# Sampling error of the moment estimates of step height and defect number

Let a large sample of $M$ devices age under the same stress, and let each charged defect add a random step to the threshold shift of its device. The mean and the variance of the shifts give an estimate $\hat\eta$ of the mean step height and an estimate $\hat N$ of the mean defect number per device. To leading order in $1/M$ both have the relative variance

$$
\frac{2}{M}\left(1+\frac1N\right),
$$

where $N$ is the true mean defect number per device. The derivation follows from the premises below.

## 1. Premises and conventions

1. The number $n$ of charged defects in a device is Poisson distributed with mean $N>0$.
2. Each defect shifts the threshold voltage by a step $Y$. The steps are independent of each other and of $n$, and they are exponentially distributed with mean $\eta>0$: the density is $e^{-y/\eta}/\eta$ for $y\ge 0$.
3. The steps of one device add up to its shift $X=Y_1+\dots+Y_n$, with $X=0$ for $n=0$. Shifts are counted as positive magnitudes.
4. The $M\ge 2$ devices are independent and share the same $N$ and $\eta$. The shifts $X_1,\dots,X_M$ are read without measurement noise.

The sample mean and the sample variance are

$$
\bar X=\frac1M\sum_{i=1}^M X_i,\qquad
S^2=\frac1{M-1}\sum_{i=1}^M (X_i-\bar X)^2 ,
$$

and the estimators are

$$
\hat\eta=\frac{S^2}{2\bar X},\qquad \hat N=\frac{2\bar X^2}{S^2}.
$$

"Relative variance to leading order" has the following meaning. With $N$ and $\eta$ fixed and $M\to\infty$, the variable $\sqrt M\,(\hat\eta/\eta-1)$ tends in distribution to a normal variable with mean zero and some variance $V$. The relative variance to leading order is then $V/M$, and its square root is the relative standard error. The same definition applies to $\hat N$.

The ratios are undefined when all shifts vanish. This happens when no device has a defect, which has probability $(e^{-N})^M=e^{-MN}$. Apart from this event, $S^2=0$ would need $M$ equal nonzero shifts. That has probability zero, because nonzero shifts have a continuous distribution. Since $e^{-MN}\to0$, any value may be assigned to the estimators in the undefined case without changing the limit distribution.

## 2. Cumulants of the shift of one device

For $t<1/\eta$ the moment generating function of one step is

$$
g(t)=\int_0^\infty e^{ty}\,\frac{e^{-y/\eta}}{\eta}\,dy=\frac{1}{1-\eta t}.
$$

For a given $n$ the steps are independent, so the generating function of their sum is $g(t)^n$. Averaging over the Poisson distribution gives

$$
\left\langle e^{tX}\right\rangle=\sum_{n=0}^\infty e^{-N}\frac{N^n}{n!}\,g(t)^n
=e^{N[g(t)-1]} .
$$

Its logarithm is the cumulant generating function. For $|\eta t|<1$ the geometric series yields

$$
K(t)=N\left(\frac1{1-\eta t}-1\right)=\frac{N\eta t}{1-\eta t}=N\sum_{k=1}^\infty \eta^k t^k .
$$

The cumulant $\kappa_k$ is defined by $K(t)=\sum_k \kappa_k t^k/k!$. Comparing coefficients gives $\kappa_k=k!\,N\eta^k$, and therefore

$$
\kappa_1=N\eta,\qquad \kappa_2=2N\eta^2,\qquad \kappa_3=6N\eta^3,\qquad \kappa_4=24N\eta^4 .
$$

The mean is $\kappa_1$ and the variance is $\kappa_2$. From these two,

$$
\frac{\kappa_2}{2\kappa_1}=\eta,\qquad \frac{2\kappa_1^2}{\kappa_2}=N .
$$

The estimators replace $\kappa_1$ and $\kappa_2$ in these relations by $\bar X$ and $S^2$.

The covariance of $S^2$ with $\bar X$ needs the third central moment $\mu_3$, and the variance of $S^2$ needs the fourth, $\mu_4$. Removing the mean from $X$ removes the linear term from $K$:

$$
\left\langle e^{t(X-\kappa_1)}\right\rangle
=\exp\left(\frac{\kappa_2t^2}{2}+\frac{\kappa_3t^3}{6}+\frac{\kappa_4t^4}{24}+\dots\right).
$$

On expanding the exponential, the coefficient of $t^3$ is $\kappa_3/6$. The coefficient of $t^4$ is $\kappa_4/24+\kappa_2^2/8$, where the second part comes from half the square of the first term. Multiplication by $3!$ and $4!$ gives

$$
\mu_3=\kappa_3,\qquad \mu_4=\kappa_4+3\kappa_2^2 .
$$

## 3. The sample variance as an average over devices

Write $d_i=X_i-\kappa_1$ and $D=\bar X-\kappa_1=\frac1M\sum_i d_i$. Since $X_i-\bar X=d_i-D$,

$$
\sum_i (X_i-\bar X)^2=\sum_i d_i^2-2D\sum_i d_i+MD^2=\sum_i d_i^2-MD^2 .
$$

Dividing by $M-1$ and using $\frac1{M-1}=\frac1M+\frac1{M(M-1)}$ gives

$$
S^2-\kappa_2=\frac1M\sum_i\left(d_i^2-\kappa_2\right)+R,
\qquad
R=\frac{1}{M(M-1)}\sum_i d_i^2-\frac{M}{M-1}D^2 .
$$

Both terms that make up $R$ are nonnegative before the minus sign is applied. Because $\langle d_i^2\rangle=\kappa_2$ and $\langle D^2\rangle=\kappa_2/M$, each has the mean $\kappa_2/(M-1)$. By Markov's inequality, $\sqrt M\,R$ tends to zero in probability.

Now define for each device the dimensionless variables

$$
u_i=\frac{d_i}{\kappa_1},\qquad v_i=\frac{d_i^2-\kappa_2}{\kappa_2},
$$

which have mean zero. The relative deviations of the sample moments are

$$
a=\frac{\bar X-\kappa_1}{\kappa_1}=\frac1M\sum_i u_i,
\qquad
b=\frac{S^2-\kappa_2}{\kappa_2}=\frac1M\sum_i v_i+\frac{R}{\kappa_2}.
$$

The pairs $(u_i,v_i)$ are independent and identically distributed. Their variances are finite because $\mu_4$ is finite. The central limit theorem therefore applies to the averages of $u_i$ and $v_i$ jointly, and the term with $R$ does not alter the limit. Thus $(\sqrt M\,a,\sqrt M\,b)$ tends to a normal pair with the covariances of $(u,v)$, where the index of the device has been dropped.

## 4. Linearising the two ratios

Substituting $\bar X=\kappa_1(1+a)$ and $S^2=\kappa_2(1+b)$ into the estimators gives

$$
\frac{\hat\eta}{\eta}=\frac{1+b}{1+a},\qquad
\frac{\hat N}{N}=\frac{(1+a)^2}{1+b}.
$$

The linear parts are separated by subtraction. For the step height,

$$
\frac{1+b}{1+a}-(1+b-a)
=\frac{1+b-(1+b-a)(1+a)}{1+a}
=\frac{a^2-ab}{1+a}.
$$

For the defect number,

$$
\frac{(1+a)^2}{1+b}-(1+2a-b)
=\frac{(1+a)^2-(1+2a-b)(1+b)}{1+b}
=\frac{(a-b)^2}{1+b}.
$$

Hence

$$
\frac{\hat\eta}{\eta}-1=b-a+\frac{a^2-ab}{1+a},\qquad
\frac{\hat N}{N}-1=2a-b+\frac{(a-b)^2}{1+b}.
$$

Since $\sqrt M\,a$ and $\sqrt M\,b$ have limit distributions, $a$ and $b$ tend to zero in probability. The denominators therefore tend to one. Each numerator is quadratic in $a$ and $b$, so after multiplication by $\sqrt M$ it still contains a factor that tends to zero. By Slutsky's theorem the fractions on the right drop out of the limit. The two limit variances are

$$
V_\eta=\operatorname{Var}(v-u),\qquad V_N=\operatorname{Var}(2u-v).
$$

## 5. Variances and covariance of the sample moments

The variance of $u$ is the squared coefficient of variation of the shift:

$$
\operatorname{Var}(u)=\frac{\kappa_2}{\kappa_1^2}=\frac{2N\eta^2}{N^2\eta^2}=\frac2N .
$$

For the covariance, the constant $\kappa_2$ in $v$ is multiplied by $\langle d\rangle=0$ and drops out:

$$
\operatorname{Cov}(u,v)=\frac{\langle d^3\rangle}{\kappa_1\kappa_2}
=\frac{\kappa_3}{\kappa_1\kappa_2}
=\frac{6N\eta^3}{2N^2\eta^3}=\frac3N .
$$

For the variance of $v$, the fourth central moment enters:

$$
\operatorname{Var}(v)=\frac{\mu_4-\kappa_2^2}{\kappa_2^2}
=2+\frac{\kappa_4}{\kappa_2^2}
=2+\frac{24N\eta^4}{4N^2\eta^4}=2+\frac6N .
$$

The covariance is positive: a sample with a mean above $\kappa_1$ tends to have a variance above $\kappa_2$. The two errors therefore partly cancel in the ratios.

## 6. Relative variance of both estimators

For the step height,

$$
V_\eta=\operatorname{Var}(v)+\operatorname{Var}(u)-2\operatorname{Cov}(u,v)
=2+\frac6N+\frac2N-\frac6N=2+\frac2N .
$$

For the defect number, the factor 2 in front of $u$ enters squared in the variance and once in the covariance:

$$
V_N=4\operatorname{Var}(u)+\operatorname{Var}(v)-4\operatorname{Cov}(u,v)
=\frac8N+2+\frac6N-\frac{12}N=2+\frac2N .
$$

Dividing by $M$ gives the result

$$
\boxed{\;
\frac{\operatorname{Var}(\hat\eta)}{\eta^2}\simeq
\frac{\operatorname{Var}(\hat N)}{N^2}\simeq
\frac2M\left(1+\frac1N\right)
\;}
$$

where $\simeq$ denotes the leading order defined in Section 1. The mean step height $\eta$ has cancelled, so the relative errors depend on $M$ and $N$ alone.

The equality of the two variances can be traced to the cumulants. Subtraction of the general expressions gives

$$
V_N-V_\eta=3\operatorname{Var}(u)-2\operatorname{Cov}(u,v)
=\frac{3\kappa_2^2-2\kappa_1\kappa_3}{\kappa_1^2\kappa_2},
$$

and for the present shifts $3\kappa_2^2=12N^2\eta^4=2\kappa_1\kappa_3$.

## 7. Correlation of the two estimates

The estimates come from the same two sample moments, so their errors are linked. The covariance of the linear parts is

$$
\operatorname{Cov}(v-u,\,2u-v)
=3\operatorname{Cov}(u,v)-\operatorname{Var}(v)-2\operatorname{Var}(u)
=-2-\frac1N .
$$

Division by the common variance $2+2/N$ gives the correlation coefficient of the limit distribution,

$$
\rho=-\frac{2N+1}{2N+2}=-1+\frac{1}{2N+2}.
$$

It lies between $-1$ and $-\frac12$ for every $N>0$. An estimate of the step height that is too large thus tends to go with an estimate of the defect number that is too small.

The product of the estimators supplies a consistency condition, because $\hat\eta\hat N=\bar X$ by definition. The relative error of the product is, to linear order, the sum of the two relative errors. Its variance, multiplied by $M$, is

$$
2\left(2+\frac2N\right)+2\left(-2-\frac1N\right)=\frac2N ,
$$

which equals $\operatorname{Var}(u)$, as required for the sample mean.

## 8. Consequences for fewer than one defect per device

The result can be written in terms of $MN$, the expected total number of defects in the sample:

$$
\frac2M\left(1+\frac1N\right)=\frac{2(1+N)}{MN}.
$$

For $0<N<1$ the factor $1+N$ lies between 1 and 2. The relative variance then lies between $2/(MN)$ and $4/(MN)$, and the term $1/N$ in the bracket exceeds the term 1. At fixed $M$, a smaller $N$ gives a larger relative error of both estimates.

This growth of the error towards small $N$ is plotted for a fixed sample of $M=$ 500 devices, as the relative standard error $\sqrt{2(1+1/N)/M}$ together with the contributions of the two terms in the bracket taken alone. The two contributions cross at $N=1$. The full result lies above both, approaching $\sqrt{2/(MN)}$ for few defects per device and levelling off towards $\sqrt{2/M}$, here 6.32 %, for many.

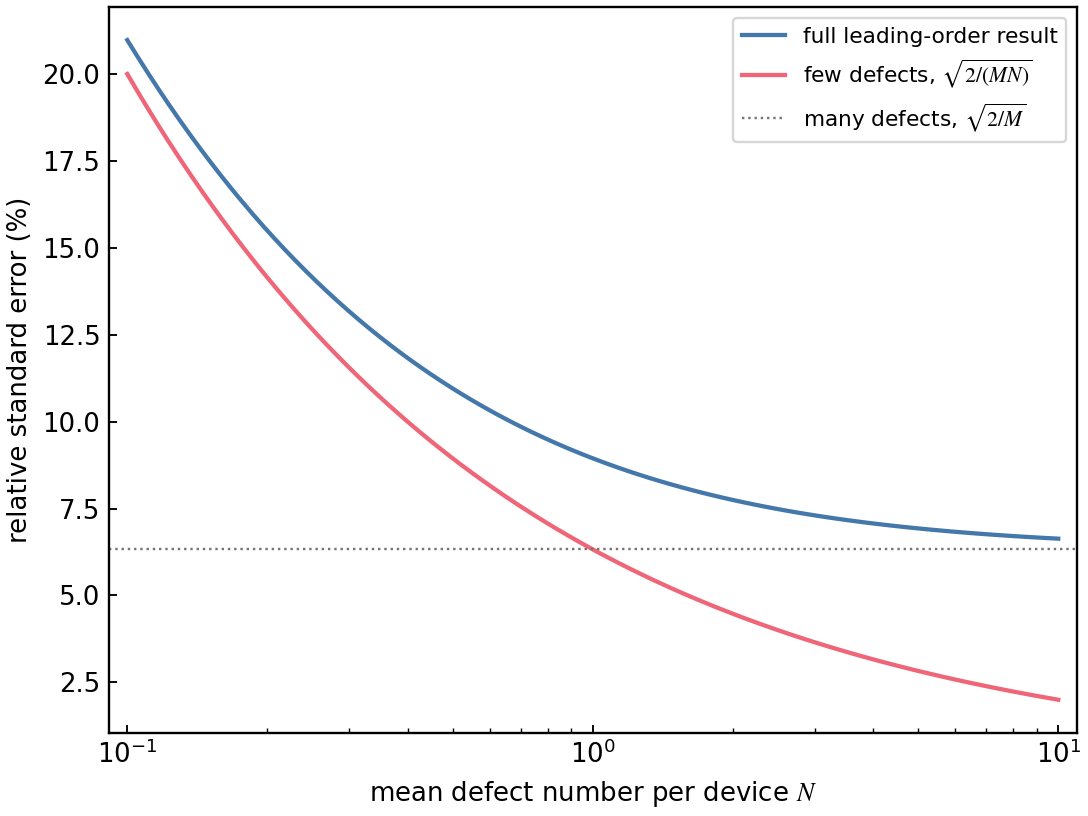

Solving for the sample size gives the number of devices at which the leading-order relative standard error equals a target $r$:

$$
M_r=\frac{2}{r^2}\left(1+\frac1N\right).
$$

## 9. Numerical illustration: a nanosheet sample

Consider a model sample of 500 nominally identical nanosheet transistors after the same bias-temperature stress. The assumed mean defect number is $N=$ 0.4 per device, and the assumed mean step height is $\eta=$ 5 mV. Premises 1 to 4 hold for this model.

The expected total number of defects is $MN=$ 200, and a fraction $e^{-N}=$ 0.670 of the devices is expected to have none. The mean shift is $N\eta=$ 2 mV, and the standard deviation of the shift is $\sqrt{2N}\,\eta=$ 4.47 mV.

The relative variance of either estimate is

$2(1+1/N)/M=$ 0.0140.

Its square root is the relative standard error, 11.8 %. In absolute terms the two standard errors follow by multiplication with the true values:

| Quantity | Model value | Standard error |
|---|---|---|
| Mean step height $\eta$ | 5 mV | 0.592 mV |
| Mean defect number $N$ | 0.4 | 0.0473 |

The correlation coefficient of the two errors is $\rho=$ −0.643. With the same $M$, the limit $N\to\infty$ of the formula would give a relative standard error of 6.32 %. The low defect number thus raises the error by the factor $\sqrt{1+1/N}=$ 1.87.

For a target relative standard error of 5 %, the sample size formula gives $M_r=$ 2800 devices. This is 5.60 times the size of the model sample.